# Closure front in an electroless trench with an inhibitor gradient

**Problem.** A model electroless nickel trench has vertical side walls a distance $w$ apart. Height $z$ is measured upward from the floor. A thiol inhibitor is consumed inside the trench, so its concentration $c(z)$ increases with $z$. The profile is frozen: $c$ depends neither on time nor on the position across the trench. The deposit surface advances at the rate

$$v(z)=\frac{v_0}{1+K\,c(z)} .$$

In parts (a) to (c) each wall element advances horizontally, and the walls alone grow. Part (d) lifts both restrictions.

Data: $w=$ 200 nm; two heights $z_1=$ 400 nm and $z_2=$ 1200 nm. Assumed model parameters: $v_0=$ 1 nm/s, $K=$ 100 m³/mol, $c_1=c(z_1)=$ 0.01 mol/m³ and $c_2=c(z_2)=$ 0.02 mol/m³. All numerical results belong to this model.

## (a) Smallest model: two pairs of wall strips (5 marks)

Keep one pair of facing strips at $z_1$ and one at $z_2$. Two heights are the minimum, since a front speed needs two closure events.

The gap of pair $i$ is $w-2v_it$, because both strips advance at $v_i=v_0/(1+Kc_i)$. It vanishes at

$$t_i=\frac{w}{2v_i}=\frac{w(1+Kc_i)}{2v_0}.$$

Since $c_1<c_2$, the lower pair closes first. The mean speed of closure between the two heights is

$$V_{12}=\frac{z_2-z_1}{t_2-t_1}=\frac{2v_0}{wK}\,\frac{z_2-z_1}{c_2-c_1}.$$

The term 1 in $1+Kc_i$ cancels in $t_2-t_1$. The speed therefore depends on the concentration difference, and adding the same concentration to both strips delays both closures equally.

## (b) Numbers (3 marks)

| | lower pair | upper pair |
|---|---|---|
| wall rate $v_i$ (nm/s) | 0.500 | 0.333 |
| closure time $t_i$ (s) | 200 | 300 |

Hence $V_{12}=$ 8 nm/s, directed upward. This exceeds both wall rates: the front is a succession of closures at different heights, not a surface that moves with the deposit.

## (c) Comparison with the general statement (5 marks)

For a continuous, differentiable profile with $dc/dz>0$, the same gap argument at every height gives

$$t(z)=\frac{w\,[1+Kc(z)]}{2v_0},\qquad V(z)=\left(\frac{dt}{dz}\right)^{-1}=\frac{2v_0}{wK\,dc/dz}.$$

Integrating $dt/dz=1/V$ between the two heights connects this with the strip model:

$$\frac{1}{V_{12}}=\frac{1}{z_2-z_1}\int_{z_1}^{z_2}\frac{dz}{V(z)} .$$

The two-strip speed is thus the harmonic mean, over height, of the local speed.

*Linear profile.* With $dc/dz=g=(c_2-c_1)/(z_2-z_1)$, the local speed is the same at every height and equals $V_{12}$. The two-strip model then reproduces the general formula exactly.

*Curved profile.* Let $\zeta=(z-z_1)/(z_2-z_1)$ and $c=c_1+(c_2-c_1)(\zeta+\zeta^2)/2$, which has the same end values. Then

$$V=\frac{2V_{12}}{1+2\zeta}.$$

The local speed falls from 16 nm/s at $z_1$ to 5.33 nm/s at $z_2$, while the harmonic mean remains $V_{12}$.

The plot below shows the height of the closure front against time for both profiles, with $w=$ 200 nm, $v_0=$ 1 nm/s, $K=$ 100 m³/mol and the same end concentrations $c_1=$ 0.01 mol/m³ and $c_2=$ 0.02 mol/m³. The slope of each curve is the local speed $V$: constant for the linear profile, and for the curved one larger at first and smaller later. The curves meet at both strip heights, so the two strip pairs alone cannot tell the profiles apart.

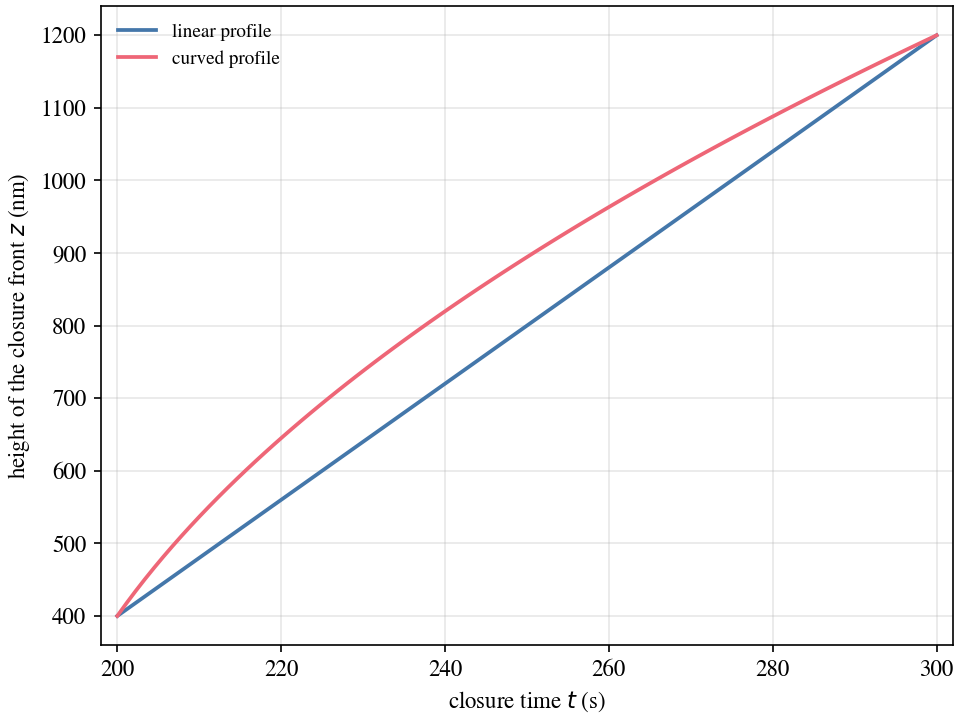

## (d) What "nearly vertical" means (7 marks)

**Wall slope.** Take the linear profile, continued down to the floor. A wall that advances horizontally has moved by $x=v(z)t$. At the moment of closure its slope has the magnitude

$$\varepsilon=\left|\frac{dx}{dz}\right|=\frac{w}{2v}\left|\frac{dv}{dz}\right|=\frac{wKg}{2(1+Kc)}=\frac{v}{V}.$$

"Nearly vertical" therefore means $\varepsilon\ll1$, or equivalently $V\gg v$.

**Growth along the normal.** Now let every surface element advance along its own normal at rate $v(z)$, starting from the walls and the floor. The time $T(x,z)$ at which the deposit reaches a point obeys

$$|\nabla T|=q(z),\qquad q=\frac1v=q_0+az,\qquad a=\frac{Kg}{v_0},$$

where $x$ is the distance from one wall and $q_0=q(0)$.

**The floor.** Since $q$ depends on $z$ alone, the floor deposit needs at least $\int_0^z q\,dz'=q_0z+az^2/2$ to reach height $z$. For $z\ge w$ this is at least $q_0w+awz/2$, which exceeds the horizontal closure time $(q_0+az)w/2$. The walls therefore close first at these heights, and both strips satisfy $z_i\ge w$.

**The rays.** Along a ray, $p=\partial T/\partial x$ is conserved because $q$ does not depend on $x$. At the wall $T=0$ for every $z$, so the ray starts horizontally with $q=p$. The ray equation $d^2z/dx^2=aq/p^2$ then gives

$$q=p\cosh\frac{ax}{p}.$$

By symmetry the two deposits meet at $x=w/2$. With $u=aw/(2p)$, the vertical derivative there is

$$\frac{\partial T}{\partial z}=\sqrt{q^2-p^2}=p\sinh u=\frac{aw}{2}\,\frac{\sinh u}{u}.$$

Since $aw/2=1/V$, the front speed for normal growth is

$$\boxed{V_n=V\,\frac{u}{\sinh u},\qquad \frac{u}{\cosh u}=\varepsilon}$$

**Choice of root.** A ray that starts on the wall above the floor has $p\ge q_0$, so $u\le aw/(2q_0)=$ 0.0833. This bound is below 1. For $0<u<1$ the function $u/\cosh u$ increases, because its derivative has the sign of $1-u\tanh u$. The root is therefore unique.

**Limit.** For small $\varepsilon$,

$$\frac{V_n}{V}=1-\frac{\varepsilon^2}{6}+O(\varepsilon^4),$$

so the formula of part (c) is recovered as $\varepsilon\to0$.

| | at $z_1$ | at $z_2$ |
|---|---|---|
| slope $\varepsilon$ | 0.0625 | 0.0417 |
| $V_n$ (nm/s) | 7.9948 | 7.9977 |
| reduction $1-V_n/V$ (%) | 0.065 | 0.029 |

**Result.** For horizontal wall growth and a frozen profile, closure moves upward at $V=2v_0/(wK\,dc/dz)$. Two strip pairs give this speed exactly when the profile is linear, and its harmonic mean over height otherwise. With normal growth and a linear profile, the speed at heights $z\ge w$ in this trench is lower by the factor $u/\sinh u$.